# Spin–quasispin complementarity: from the triple tensor to the d² triplets and d³ quartets

I work in the Fock space of one shell of orbital angular momentum $l$, with all electron numbers $N$ from 0 to $4l+2$, and set $\hbar=1$. The operator $c^\dagger_{\sigma m}$ creates an electron with spin projection $\sigma=\pm\frac12$ (also written ↑, ↓) and orbital projection $m$. Phases are those of Condon and Shortley, and I write the Wigner–Eckart theorem as

$$\langle jm|T^{(k)}_p|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&p&m'\end{pmatrix}\langle j\|T^{(k)}\|j'\rangle .\tag{1}$$

The creation and annihilation operators act irreducibly on the Fock space. By Schur's lemma, an operator that commutes with all of them is a multiple of the identity.

## Problem 1. One family for creation and annihilation

*Arrange the $8l+4$ creation and annihilation operators so that their anticommutator treats the spin index and a particle–hole index alike.*

**Solution.** If $T_m$ is a tensor of rank $j$, so is $(-1)^{j-m}T^\dagger_{-m}$. I apply this to both spin and orbit, and introduce an index $\mu=+\frac12$ for creation and $\mu=-\frac12$ for annihilation. With $\eta_m=(-1)^{l-m}$, and keeping just the signs of $\mu$ and $\sigma$ as subscripts, the operators $a_{\mu\sigma m}$ are

$$a_{++m}=c^\dagger_{\uparrow m},\quad a_{+-m}=c^\dagger_{\downarrow m},\quad a_{-+m}=\eta_m c_{\downarrow,-m},\quad a_{--m}=-\eta_m c_{\uparrow,-m}.\tag{2}$$

For each $\mu$ they form a tensor of spin rank $\frac12$ and orbital rank $l$. The nonzero anticommutators are $\{a_{++m},a_{--,-m}\}=-\eta_m$ and $\{a_{+-m},a_{-+,-m}\}=\eta_m$. With a collective index $\alpha=(\mu\sigma m)$ and the antisymmetric symbol $\epsilon_{+-}=1$, they combine into

$$\{a_\alpha,a_{\alpha'}\}=g_{\alpha\alpha'}=-\epsilon_{\mu\mu'}\,\epsilon_{\sigma\sigma'}\,\eta_m\,\delta_{m,-m'}.\tag{3}$$

The form $g$ is symmetric, nondegenerate and unchanged when $\mu$ and $\sigma$ trade places.

## Problem 2. The exchange operator and the quasispin

*Construct a unitary operator $R$ with*

$$R\,a_{\mu\sigma m}R^{-1}=a_{\sigma\mu m},\tag{4}$$

*and find what it does to the total spin $\mathbf S$ and orbital angular momentum $\mathbf L$.*

**Solution.** By (2), the exchange leaves the spin-up operators alone and replaces $c^\dagger_{\downarrow m}$ by $\eta_m c_{\downarrow,-m}$. It is particle–hole conjugation of the spin-down electrons. The new operators obey the canonical anticommutation relations, and their vacuum has all spin-down orbitals filled and all spin-up orbitals empty. Mapping the old occupation-number basis onto the new one defines a unitary $R$. Since $R^2$ commutes with every $a_\alpha$, it is a phase factor, and I choose the phase of $R$ so that $R^2=1$.

I define the quasispin as $\mathbf Q=R\,\mathbf S\,R$. From $S_+=\sum_m c^\dagger_{\uparrow m}c_{\downarrow m}$, $S_0=\frac12(N_\uparrow-N_\downarrow)$ and $RN_\downarrow R=2l+1-N_\downarrow$, I get

$$Q_+=\sum_m\eta_m c^\dagger_{\uparrow m}c^\dagger_{\downarrow,-m},\qquad Q_-=Q_+^\dagger,\qquad Q_0=\tfrac12(N-2l-1).\tag{5}$$

As a unitary image of $\mathbf S$, the quasispin is an angular momentum, and it acts on $\mu$ as $\mathbf S$ acts on $\sigma$. Thus $a$ is a triple tensor of ranks $(\frac12\,\frac12\,l)$.

The vectors $\mathbf Q$, $\mathbf S$ and $\mathbf L$ act on different indices. A commutator between components of two of them therefore commutes with every $a_\alpha$, and being traceless it vanishes. The same argument applied to $R\,\mathbf L\,R-\mathbf L$ shows that $R$ commutes with $\mathbf L$.

## Problem 3. The generators of SO(8l+4)

*For $K,\kappa=0,1$ and $k=0,\dots,2l$, define*

$$X^{(K\kappa k)}_{\pi\rho p}=\sum\langle\tfrac12\mu\,\tfrac12\mu'|K\pi\rangle\langle\tfrac12\sigma\,\tfrac12\sigma'|\kappa\rho\rangle\langle lm\,lm'|kp\rangle\,a_{\mu\sigma m}\,a_{\mu'\sigma'm'},\tag{6}$$

*summed over the indices of both factors. Show that the tensors with odd $K+\kappa+k$ generate SO(8l+4).*

**Solution.** Interchanging primed and unprimed indices multiplies the three Clebsch–Gordan coefficients by

$$(-1)^{1-K}(-1)^{1-\kappa}(-1)^{2l-k}=(-1)^{K+\kappa+k}.$$

For an even sum, (6) picks out the anticommutator and is a number. For an odd sum it picks out $B_{\alpha\beta}=\frac12[a_\alpha,a_\beta]$. The coupling is an orthogonal transformation, so the odd tensors span the same space as the $B_{\alpha\beta}$.

From (3) I find

$$[B_{\alpha\beta},a_\gamma]=g_{\beta\gamma}\,a_\alpha-g_{\alpha\gamma}\,a_\beta .\tag{7}$$

Taken over the distinct pairs $\alpha,\beta$, these maps form a basis of the infinitesimal transformations that preserve $g$. Applying (7) to each factor of a second $B$ shows that the $B$ close under commutation. In the Hermitian basis $c+c^\dagger$, $i(c^\dagger-c)$, the form $g$ is twice the unit matrix. The anti-Hermitian combinations of the $B$ therefore generate the real rotations of $8l+4$ operators.

The count agrees. The pairs $(K,\kappa)=(0,0),(1,1)$ have 10 components together and go with odd $k$, while $(1,0),(0,1)$ have 6 and go with even $k$. Summing $2k+1$ over each class gives

$$10\,l(2l+1)+6\,(l+1)(2l+1)=\tfrac12(8l+4)(8l+3),$$

the dimension of SO(8l+4). For the d shell this is 190.

## Problem 4. The one-electron tensors and the subgroup

*Let $u^{(k)}$ be the one-electron orbital tensor with $\langle l\|u^{(k)}\|l\rangle=1$, and let $s_\rho$ be the spherical components of one electron's spin. Locate*

$$U^{(k)}_p=\sum_i u^{(k)}_p(i),\qquad W^{(1k)}_{\rho p}=\sum_i s_\rho(i)\,u^{(k)}_p(i)$$

*among the generators, and identify the subgroup that acts on the three indices separately.*

**Solution.** I take an odd sum of ranks and $\pi=\rho=0$. After each product in (6) is replaced by half the commutator, the terms with $\mu=+\frac12$ and $\mu=-\frac12$ are equal, so

$$X^{(K\kappa k)}_{00p}=\sqrt2\sum_{\sigma mm'}\langle\tfrac12\sigma\,\tfrac12,-\sigma|\kappa0\rangle\langle lm\,lm'|kp\rangle\,\tfrac12[a_{+\sigma m},a_{-,-\sigma,m'}].$$

Writing the orbital coefficient as a 3j symbol and comparing with (1) gives

$$\eta_{m'}\langle lm\,lm'|kp\rangle=\sqrt{2k+1}\,\langle lm|u^{(k)}_p|l,-m'\rangle .$$

The factor $\sqrt2$, the spin coefficient and the signs in (2) together give the weights $(-1,-1)$ to (↑, ↓) for $\kappa=0$, and $(-1,+1)$ for $\kappa=1$. Half the commutator of $c^\dagger$ with $c$ differs from $c^\dagger c$ by a constant, which brings in $\operatorname{tr}u^{(k)}_p=\delta_{k0}\sqrt{2l+1}$. Hence

$$X^{(K0k)}_{00p}=-\sqrt{2k+1}\left(U^{(k)}_p-\delta_{k0}\sqrt{2l+1}\right),\qquad X^{(K1k)}_{00p}=-2\sqrt{2k+1}\,W^{(1k)}_{0p},\tag{8}$$

with $K$ fixed by the odd sum:

| Orbital rank | $U^{(k)}$ belongs to | $W^{(1k)}$ belongs to |
|---|---|---|
| even, $k>0$ | $X^{(10k)}$ | $X^{(01k)}$ |
| odd | $X^{(00k)}$ | $X^{(11k)}$ |

For $k=0$, (8) gives $X^{(100)}=-2\mathbf Q/\sqrt{2l+1}$ and $X^{(010)}=-2\mathbf S/\sqrt{2l+1}$. The $X^{(00k)}$ of odd $k$ are scalars in quasispin and spin, and by (7) they act on $m$ alone. Their $l(2l+1)$ components preserve the symmetric form $\eta_m\delta_{m,-m'}$ and so generate SO(2l+1). The three sets commute with one another, which gives the chain

$$SO(8l+4)\supset SU(2)_Q\times SU(2)_S\times SO(2l+1),\tag{9}$$

understood as an inclusion of Lie algebras.

## Problem 5. Complementarity of the reduced elements

*Show that matrix elements reduced in quasispin, spin and orbit are unchanged, up to a phase, when $Q$ is exchanged with $S$ and $K$ with $\kappa$.*

**Solution.** I label a multiplet of (9) by $A=(Q,S,\tau,L)$, where $\tau$ contains the SO(2l+1) representation and any further label. Its states are $|A;M_Q,M_S,M_L\rangle$, with $N=2l+1+2M_Q$. Inserting (4) into (6) gives

$$R\,X^{(K\kappa k)}_{\pi\rho p}\,R=X^{(\kappa Kk)}_{\rho\pi p}.$$

In particular, $R$ commutes with the generators of SO(2l+1) and interchanges the ladder operators of $\mathbf Q$ and $\mathbf S$. It therefore carries $A$ into a *complementary* multiplet $\bar A=(S,Q,\tau,L)$, of quasispin $S$ and spin $Q$:

$$R\,|A;M_Q,M_S,M_L\rangle=\phi_A\,|\bar A;M_S,M_Q,M_L\rangle .\tag{10}$$

The phase $\phi_A$ is independent of the projections, because the ladder operators connect all states of a multiplet.

I define the triple-bar element by applying (1) in each of the three spaces. An element of $X^{(K\kappa k)}_{\pi\rho p}$ between two states equals the element of $X^{(\kappa Kk)}_{\rho\pi p}$ between their images. Both contain the same three phases and 3j symbols, with the first two in opposite order. Cancelling them leaves

$$\langle\bar A|||X^{(\kappa Kk)}|||\bar A'\rangle=\phi_A\phi_{A'}^*\,\langle A|||X^{(K\kappa k)}|||A'\rangle .\tag{11}$$

The operator $R$ changes $N$ by $2l+1-2N_\downarrow$, an odd number. I may thus define the states of odd $N$ as the images of those of even $N$. Since $R^2=1$, this makes every $\phi_A=1$, and I use that convention from here on.

## Problem 6. Proportional elements and shared zeros

*For even $k>0$, relate $U^{(k)}$, reduced in $L$, to $W^{(1k)}$, reduced in $S$ and $L$. Decide which zeros they share.*

**Solution.** Because $R$ interchanges $X^{(10k)}$ and $X^{(01k)}$, (8) gives

$$R\,U^{(k)}_p\,R=2\,W^{(1k)}_{0p}.\tag{12}$$

Here $W^{(1k)}$ is a quasispin scalar. It does not connect different $Q$, and its elements are independent of $N$. These statements are the images of the facts that $U^{(k)}$ does not connect different spins and is independent of $M_S$.

I take $A$ and $A'$ with a common $Q$ and with spins $S$ and $S'$, in any configuration $l^N$ that contains them. Their components with $M_S=M$ go over into the configuration with $\bar N=2l+1+2M$ electrons. Taking the element of (12), and using (1) for orbit on both sides and for spin on the right, I obtain

$$\langle l^{\bar N}\bar A\|U^{(k)}\|l^{\bar N}\bar A'\rangle=2(-1)^{S-M}\begin{pmatrix}S&1&S'\\-M&0&M\end{pmatrix}\langle l^NA\|W^{(1k)}\|l^NA'\rangle .\tag{13}$$

The factor contains none of $k,\tau,\tau',L,L'$, so whole tables of elements are proportional. For $S=S'>0$ it equals $2M/\sqrt{S(S+1)(2S+1)}$.

By (11), the triple-bar elements of the two tensors have the same zeros. By (13), a zero of $W^{(1k)}$ is a zero of $U^{(k)}$ in every complementary configuration, and the converse holds wherever the 3j symbol is nonzero. For $S=S'$ and $M=0$ the symbol itself vanishes. In the half-filled shell, $U^{(k)}$ therefore vanishes between terms of equal quasispin whatever the value of the complementary $W^{(1k)}$.

## Problem 7. The triplets of V³⁺ and the quartets of Cr³⁺

*Model V³⁺ by a pure $d^2$ configuration and Cr³⁺ by a pure $d^3$ configuration, both in LS coupling. Show that the triplets of the first are complementary to the quartets of the second, and find $U^{(k)}$ and $W^{(1k)}$ in both for $k=2,4$.*

**Solution.** A two-electron triplet has an antisymmetric orbital state, so $L$ is odd and the terms are ³P and ³F. Their $M_S=-1$ components are the 10 states of two spin-down electrons. By (5), $Q_-$ removes a spin-up electron and so annihilates these states. Hence $Q=-M_Q=\frac32$, with $S=1$.

The complementary multiplets have $Q=1$, $S=\frac32$ and the same $L$. They occur at $\bar N=3,5,7$ for $M=-1,0,1$. At $\bar N=3$ the images are all 10 states of three spin-down electrons, so the quartets of $d^3$ are the complementary terms ⁴P and ⁴F.

The two electrons contribute equally to $U^{(k)}$. For odd $L,L'$ and even $k$, the recoupling formula for an operator acting on one of two coupled angular momenta gives

$$r^{(k)}_{LL'}\equiv\langle d^2\,{}^3L\|U^{(k)}\|d^2\,{}^3L'\rangle=-2\sqrt{(2L+1)(2L'+1)}\begin{Bmatrix}L&L'&k\\2&2&2\end{Bmatrix}.\tag{14}$$

With both spins down, $W^{(1k)}_{0p}$ acts as $-\frac12U^{(k)}_p$, and the spin factor in (1) is $-1/\sqrt6$. The reduced $W^{(1k)}$ of the triplets is therefore $\sqrt{3/2}\;r^{(k)}_{LL'}$.

Now I use (13) twice. With $S=S'=1$ and $M=-1$ its factor is $-\sqrt{2/3}$. With the quartets on the right, $S=S'=\frac32$ and $M=-\frac32$, it is $-\sqrt{3/5}$. Thus

$$\langle d^3\,{}^4L\|U^{(k)}\|d^3\,{}^4L'\rangle=-\sqrt{\tfrac23}\,\langle d^2\,{}^3L\|W^{(1k)}\|d^2\,{}^3L'\rangle=-r^{(k)}_{LL'},$$

$$\langle d^3\,{}^4L\|W^{(1k)}\|d^3\,{}^4L'\rangle=-\sqrt{\tfrac53}\;r^{(k)}_{LL'}.\tag{15}$$

The triple-bar elements of $X^{(01k)}$ in the triplets and of $X^{(10k)}$ in the quartets have the common value $-2\sqrt{6(2k+1)}\;r^{(k)}_{LL'}$. The ordinary reduced elements, symmetric in $L$ and $L'$, are:

| $k$ | $L,L'$ | $U$ in $d^2$ | $W$ in $d^2$ | $U$ in $d^3$ | $W$ in $d^3$ |
|---|---|---|---|---|---|
| 2 | P, P | -0.917 | -1.122 | 0.917 | 1.183 |
| 2 | P, F | 0.980 | 1.200 | -0.980 | -1.265 |
| 2 | F, F | 0.490 | 0.600 | -0.490 | -0.632 |
| 4 | P, P | 0 | 0 | 0 | 0 |
| 4 | P, F | -0.632 | -0.775 | 0.632 | 0.816 |
| 4 | F, F | -1.483 | -1.817 | 1.483 | 1.915 |

The signs of the P, F elements in $d^3$ rest on the convention $\phi_A=1$. The shared zero is the one imposed by the triangle rule on $(L,k,L')=(1,4,1)$. At $M=0$, (13) makes every $U^{(k)}$ of this table vanish among the complementary ⁴P and ⁴F terms of $d^5$, and at $M=1$ it gives $+r^{(k)}_{LL'}$ for $d^7$.

## Problem 8. Both ions in an octahedral field

*Give each electron the octahedral potential*

$$v=\frac{3\Delta}{10}\left[\sqrt{70}\,u^{(4)}_0+5\left(u^{(4)}_4+u^{(4)}_{-4}\right)\right],\tag{16}$$

*which puts the $e$ orbitals at $\frac35\Delta$ and the $t_2$ orbitals at $-\frac25\Delta$. Take $H=E\,\Pi_P+\sum_i v(i)$, where $\Pi_P$ projects on the P term, with $E>0$, $\Delta>0$ and no spin–orbit coupling. Find the triplet levels, and deduce the quartet levels from them.*

**Solution.** Under octahedral rotations P becomes $T_1$, and F splits into $A_2+T_1+T_2$. The two $M_L=0$ states belong to $T_1$. The sum and difference of the F states with $M_L=\pm2$ transform as $z(x^2-y^2)$ and $xyz$, so they belong to $T_2$ and $A_2$. Since (16) changes $M_L$ by 0 or ±4, each of these pairs is closed under $H$.

From (1), (14) and (16), the triplet blocks in the bases (F, 0; P, 0) and (F, 2; F, −2) are

$$\begin{pmatrix}-\frac35\Delta&\frac25\Delta\\ \frac25\Delta&E\end{pmatrix},\qquad\begin{pmatrix}\frac7{10}\Delta&-\frac12\Delta\\-\frac12\Delta&\frac7{10}\Delta\end{pmatrix}.$$

The P diagonal element contains no $\Delta$, because of the zero found in Problem 7. Measured from the field-free F term, the levels are

$$\mathcal E(A_2)=\tfrac65\Delta,\qquad\mathcal E(T_2)=\tfrac15\Delta,\qquad\mathcal E_\pm(T_1)=\tfrac12\left[E-\tfrac35\Delta\pm\sqrt{E^2+\tfrac65E\Delta+\Delta^2}\right].\tag{17}$$

For the quartets I use (12). The operator $R$ leaves $\Pi_P$ unchanged and turns $\sum_i v(i)$ into $2\sum_i s_0(i)v(i)$, which acts as $-\sum_i v(i)$ on the triplets with $M_S=-1$. The quartet levels are therefore (17) with $\Delta$ replaced by $-\Delta$.

For both model ions I assume $\Delta=$ 2.0 eV and $E=$ 1.5 eV. The levels of the model are then:

| Level | $d^2$ triplets, V³⁺ model (eV) | $d^3$ quartets, Cr³⁺ model (eV) |
|---|---|---|
| $A_2$ | 2.40 | -2.40 |
| $T_2$ | 0.40 | -0.40 |
| lower $T_1$ | -1.42 | 0.54 |
| upper $T_1$ | 1.72 | 2.16 |

The two lowest levels can be identified for any positive $E$ and $\Delta$. At $E=0$ the $T_1$ roots are $-\frac45\Delta$ and $\frac15\Delta$ for the triplets, and their negatives for the quartets. Raising $E$ raises both roots, while the lower triplet root stays below the diagonal element $-\frac35\Delta$.

The V³⁺ model thus has the orbitally threefold ³T₁ as its lowest triplet, with ³T₂ next, 1.82 eV higher for the assumed parameters. The complementary Cr³⁺ model has the orbital singlet ⁴A₂ as its lowest quartet, with ⁴T₂ next at a distance of $\Delta$, here 2.00 eV, independent of $E$.

The lowest level switches from $A_2$ to $T_1$ at zero field, where the three branches of the F term meet. The figure follows the levels (17) through both signs of the field at fixed $E=$ 1.5 eV, so that one set of curves gives the $d^2$ triplets on the right and the complementary $d^3$ quartets on the left. The vertical lines mark the two model ions, with $\Delta=$ 2.0 eV.

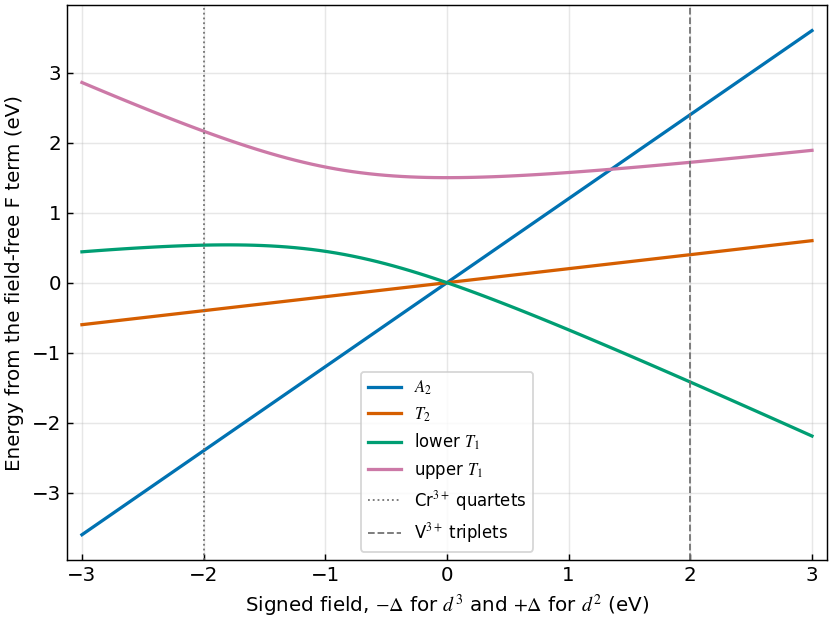

